\section*{Office hours: where the pseudogap sits}

\textbf{Student:} A quench-condensed Au--Sn or Cu--Sn film, taken as isotropic, has no zone faces. What could open a pseudogap at $2k_F=K_p$?

\textbf{Lecturer:} A shell of strong scattering at $q=K_p$. Take free electrons of mass $m$, $n=1/\Omega_0$ atoms per volume, structure factor $S(q)$, and a form factor $v(q)$ in energy units, common to both species. To second order, level $k$ shifts by
\begin{equation}
\Sigma_k=\frac{\Omega_0}{8\pi^3}\,\mathrm{P}\!\!\int\frac{S(q)|v(q)|^2\,d^3q}{E_k-E_{k+q}},\qquad E_k=\frac{\hbar^2k^2}{2m}.
\end{equation}
Keep the peak alone, $S=A\,\delta(q-K_p)$, with constant $v$. Let $E_0=\hbar^2K_p^2/8m$, $x=2k/K_p$, and $\mu$ be the cosine between $k$ and $q$. The denominator is $-4E_0(1+x\mu)$, so
\begin{equation}
\frac{\Sigma}{E_0}=-\frac{g}{x}\ln\left|\frac{1+x}{1-x}\right|,\qquad g=\frac{\Omega_0AK_p^2v^2}{16\pi^2E_0^2}.
\end{equation}

\textbf{Student:} Why just two parameters?

\textbf{Lecturer:} The inputs $\hbar^2/m$, $k$, $K_p$, $v$ and $\Omega_0A$ carry two dimensions, energy and length. That leaves $x$, $v/E_0$ and $\Omega_0AK_p^2$; second order merges the last two into $g$.

\textbf{Student:} $\Sigma$ is deepest at $x=1$, so the density of states $N$ is lowest there.

\textbf{Lecturer:} No. Shifted levels change $N$ by $-d(N_0\Sigma)/dE$, with $N_0\propto\sqrt E$. At $E=E_0x^2$,
\begin{equation}
\frac{\Delta N}{N_0}=\frac{g}{x^2(1-x^2)}\simeq
\begin{cases}
g/x^2+g, & x\ll1\\
-g/[2(x-1)]+5g/4, & x\to1\\
-g/x^4-g/x^6, & x\gg1
\end{cases}
\end{equation}
provided $|\Delta N|\ll N_0$. $N$ is raised below $E_0$ and depressed above.

\textbf{Student:} It diverges at $x=1$!

\textbf{Lecturer:} The shell had no width. Put $q=K_p(1+s)$ and $S=hw^2/(s^2+w^2)$ with $w\ll1$, so $A=\pi hwK_p$. Averaging the pole gives, to leading order in $w$ with $\delta=x-1$,
\begin{equation}
\frac{\Delta N}{N_0}=-\frac g2\,\frac{\delta}{\delta^2+w^2}\simeq
\begin{cases}
-\dfrac{g\delta}{2w^2}\left(1-\dfrac{\delta^2}{w^2}\right), & |\delta|\ll w\\
-\dfrac{g}{2\delta}\left(1-\dfrac{w^2}{\delta^2}\right), & w\ll|\delta|\ll1.
\end{cases}
\end{equation}
The crossover is $|\delta|=w$, and the minimum is at $\delta=+w$.

\textbf{Student:} Then $2k_F=K_p$ misses the minimum.

\textbf{Lecturer:} It puts $E_F$ at the centre of the fall. With $k_F^3=3\pi^2nZ$ for valence $Z$, that centre and the depth at the minimum are
\begin{equation}
Z^*=\frac{K_p^3}{24\pi^2n},\qquad D=\frac{g}{4w}=\frac{3\pi}{8}\,hZ^*\left(\frac{v}{E_0}\right)^2\propto\frac{hv^2}{nK_p}.
\end{equation}
The minimum needs $Z_{\min}\simeq Z^*(1+3w)$. At fixed height $h$, $D$ is independent of $w$; at fixed area $A$, it scales as $1/w$.

\textbf{Student:} And large $v$?

\textbf{Lecturer:} $D$ would reach 1 at $v_c=E_0\sqrt{8/(3\pi hZ^*)}$. The expansion needs $v\ll v_c$; beyond that it does not determine $N$.

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} For two model films I assume $n$ and $K_p$ as tabulated, independent of composition, with $h=$ 3, $w=$ 0.05, $v=$ 0.8 eV, and valences 1 for Au and Cu and 4 for Sn. The tin fraction is then $y=(Z-1)/3$.

\begin{center}
\begin{tabular}{lcc}
Model & Au--Sn type & Cu--Sn type\\ \hline
$n$ (nm$^{-3}$), assumed & 50 & 65\\
$K_p$ (nm$^{-1}$), assumed & 28 & 30\\
$E_0$ (eV) & 7.47 & 8.57\\
$Z^*$ & 1.85 & 1.75\\
$y$ at $Z^*$ & 0.285 & 0.251\\
$y$ at $Z_{\min}$ & 0.377 & 0.339\\
$D$ (\%) & 7.52 & 5.40\\
$v_c$ (eV) & 2.92 & 3.44
\end{tabular}
\end{center}

\textbf{Student:} So the peak's width moves the best composition towards tin.

\textbf{Lecturer:} Yes, in both models, by $wZ^*$ in tin fraction.

At which tin fraction is the density of states at $E_F$ lowest? The plot shows the leading-order $\Delta N/N_0$ at $E_F$ for both films, with $h=$ 3, $w=$ 0.05 and $v=$ 0.8 eV held fixed. Each curve falls through zero at its $Z^*$, where $2k_F=K_p$, and reaches its minimum only at a higher tin fraction.

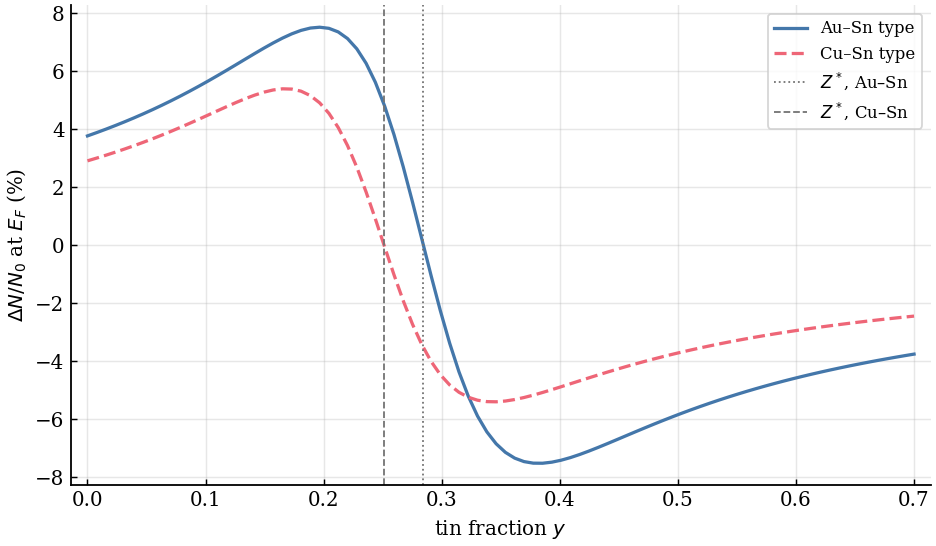

